Band offset and core mass of a PbSe/CdSe nanocrystal from the thickness at which the 1S electron level meets the shell band edge

QUESTION

I have an exercise on an electron in a spherical PbSe core of radius R with a CdSe shell of thickness H. For each of three core radii, a calculation varied H until the 1S electron level coincided with the conduction-band edge of the shell. The values were made for the exercise and rounded as computed data would be:

No. 1: R = 2.0 nm, H = 4.1 ± 0.1 nm
No. 2: R = 2.4 nm, H = 1.76 ± 0.03 nm
No. 3: R = 2.8 nm, H = 1.03 ± 0.02 nm

The radii are inputs and count as exact. The ± values are independent standard errors.

The model has one isotropic parabolic conduction band in each material. The band edge lies at energy 0 in the core and at V₀ > 0 in the shell, and there is an infinitely high wall at r = R + H. The shell mass is an assumed parameter, m_shell = 0.12 mₑ, taken as free of error.

How do I get V₀ and m_core, and how do the errors in H carry through? Also, on which side of the crossing is the electron localised in the core?

ANSWER

Use nos. 1 and 3 to find the two unknowns, and keep no. 2 as a test.

1. The crossing condition

Write the s-state envelope as f(r) = u(r)/r. In each material u obeys −(ħ²/2m)u″ + Vu = Eu, with u(0) = 0 and u(R + H) = 0. At the interface f and f′/m are continuous.

Set E = V₀ and define k₀ = √(2 m_core V₀)/ħ. Then

core: u ∝ sin(k₀r)
shell: u″ = 0, so u ∝ R + H − r

Since r f′/f = r u′/u − 1, the two sides of the interface give

core: R f′/f = k₀R cot(k₀R) − 1
shell: R f′/f = −R/H − 1

Divide each by its mass and equate. With μ = m_core/m_shell,

k₀R cot(k₀R) = 1 − μ(1 + R/H).

For the inversion, a shorter form is handy:

g(k₀R) = μy, where g(x) = 1 − x cot x and y = 1 + R/H.

The 1S state has no node inside the nanocrystal, so 0 < k₀R < π.

2. Which side is which

Move the outer wall outwards. The old ground state, continued by zero, is still an allowed trial function, but it is not an eigenfunction of the larger system. The variational principle therefore puts the new ground level strictly lower.

Call the state core-localised if E < V₀ and delocalised if E > V₀. These labels refer to the energy, not to the share of the probability found in the core.

So for H above the crossing value, E < V₀ and the state is core-localised in this sense. The shell part is then u ∝ sinh[κ(R + H − r)] with real κ. For H below the crossing value, E > V₀, the shell part is a sine, and the state is delocalised. With the hole confined to the core, this is the quasi-type-II side.

3. Solving for k₀ and μ

Dividing the condition for no. 3 by that for no. 1 removes μ:

g(k₀R₃)/g(k₀R₁) = y₃/y₁.

Is there one root? For 0 < x < π,

g(x) = 2 Σ ζ(2n)(x/π)²ⁿ, n = 1, 2, 3, …

Define the logarithmic slope

L(x) = d ln g/d ln x = (x²/sin²x − x cot x)/(1 − x cot x).

From the series, L is the mean of 2n, weighted with the positive terms of the sum. Hence L > 2. Its derivative dL/d ln x is the variance of 2n, which is positive, so L increases with x.

The left side of the ratio equation has logarithmic slope L(k₀R₃) − L(k₀R₁) > 0 in k₀. It rises from (R₃/R₁)² = 1.96 at k₀ → 0 to infinity at k₀R₃ → π. The data give y₁ = 1.49, y₃ = 3.72 and y₃/y₁ = 2.50, which lies in that range. There is exactly one root:

k₀ = 0.752 nm⁻¹

Then

μ = g(k₀R₁)/y₁ = 0.605
m_core = μ m_shell = 0.0726 mₑ
V₀ = ħ²k₀²/(2μ m_shell) = 0.297 eV

The crossing data alone fix k₀ and μ. The assumed shell mass enters m_core in proportion and V₀ in inverse proportion.

4. How the errors carry through

Let η = δ ln y be the relative error of y. At fixed R,

η = −[R/(R + H)] δH/H.

The standard errors of η₁ and η₃ are therefore 0.80 % and 1.4 %.

Now take the logarithm of g(k₀R) = μy and vary it, to first order in the errors:

L₁ δ ln k₀ = δ ln μ + η₁
L₃ δ ln k₀ = δ ln μ + η₃

Here L₁ = L(k₀R₁) = 2.41 and L₃ = L(k₀R₃) = 3.22. With D = L₃ − L₁ = 0.807, the solution is

δ ln k₀ = (η₃ − η₁)/D
δ ln μ = (L₁η₃ − L₃η₁)/D

Since V₀ ∝ k₀²/μ at fixed m_shell,

δ ln V₀ = [(L₃ − 2)η₁ − (L₁ − 2)η₃]/D.

The errors of η₁ and η₃ are independent, so the two contributions in each line add in quadrature:

k₀ = 0.752 ± 0.015 nm⁻¹ (2.0 %)
μ = 0.605 ± 0.032 (5.3 %)
m_core = 0.0726 ± 0.0039 mₑ
V₀ = 0.297 ± 0.004 eV (1.4 %)

V₀ has a smaller relative error than μ, although it is computed from μ. The errors of k₀² and μ partly cancel: L₁ and L₃ in the formula for μ are replaced by L₁ − 2 and L₃ − 2, which are smaller and still positive. If you combined the errors of k₀ and μ as though they were independent, you would lose this cancellation.

5. Testing with no. 2

The crossing condition solved for thickness is

H = R/[g(k₀R)/μ − 1].

For R₂ it predicts H = 1.757 nm. To get its error, vary the condition for no. 2 as well. With L₂ = L(k₀R₂),

η₂ = wη₃ + (1 − w)η₁, w = (L₂ − L₁)/(L₃ − L₁) = 0.364,

and |δH| = H(R₂ + H)|η₂|/R₂. The prediction is thus 1.76 ± 0.02 nm, against the value 1.76 ± 0.03 nm in your list. They differ by less than their combined standard error, so the third nanocrystal is consistent with the two inferred parameters.

6. The smallest core with a crossing

A crossing at finite H needs g(k₀R) = μ(1 + R/H) > μ. Because g increases, the core radius must exceed R_min, defined by g(k₀R_min) = μ. The inferred parameters give

R_min = 1.687 nm.

With L_m = L(k₀R_min), the same first-order step gives

δ ln R_min = δ ln μ/L_m − δ ln k₀ = [(L₁/L_m − 1)η₃ − (L₃/L_m − 1)η₁]/D,

or a standard error of 0.007 nm.

For a smaller core, the level starts above V₀ at H → 0, where it equals π²ħ²/(2 m_core R²), and it meets V₀ at no finite thickness. In this model the level of such a core stays above V₀ however thick the shell is made. For a core with R_min < R < π/k₀, a shell thicker than the crossing value brings the level below V₀.

Which combinations of core radius and shell thickness put the 1S level below V₀? The curve shows the core radius at which the level meets V₀ for each H, with k₀ = 0.752 nm⁻¹ and μ = 0.605 held fixed; above the curve the state is core-localised, below it delocalised. The curve falls towards R_min as the shell thickens, and no. 2, which was not used to find the parameters, lies close to it.

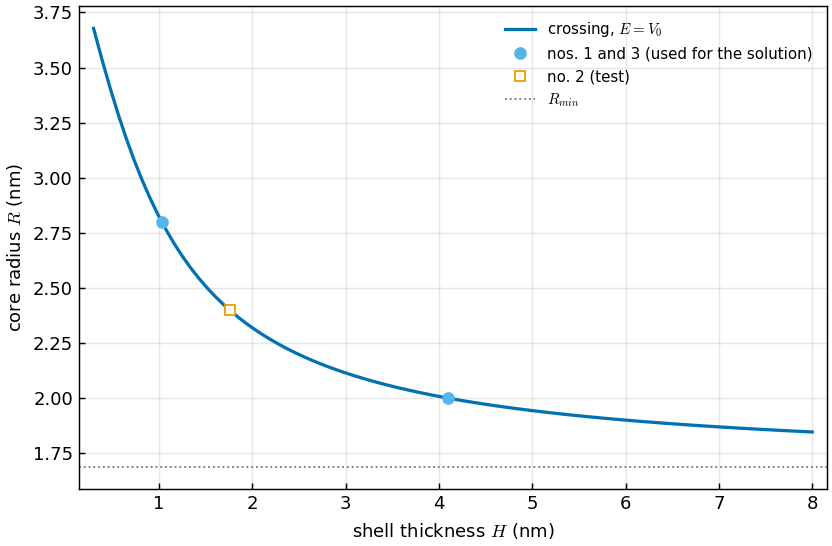

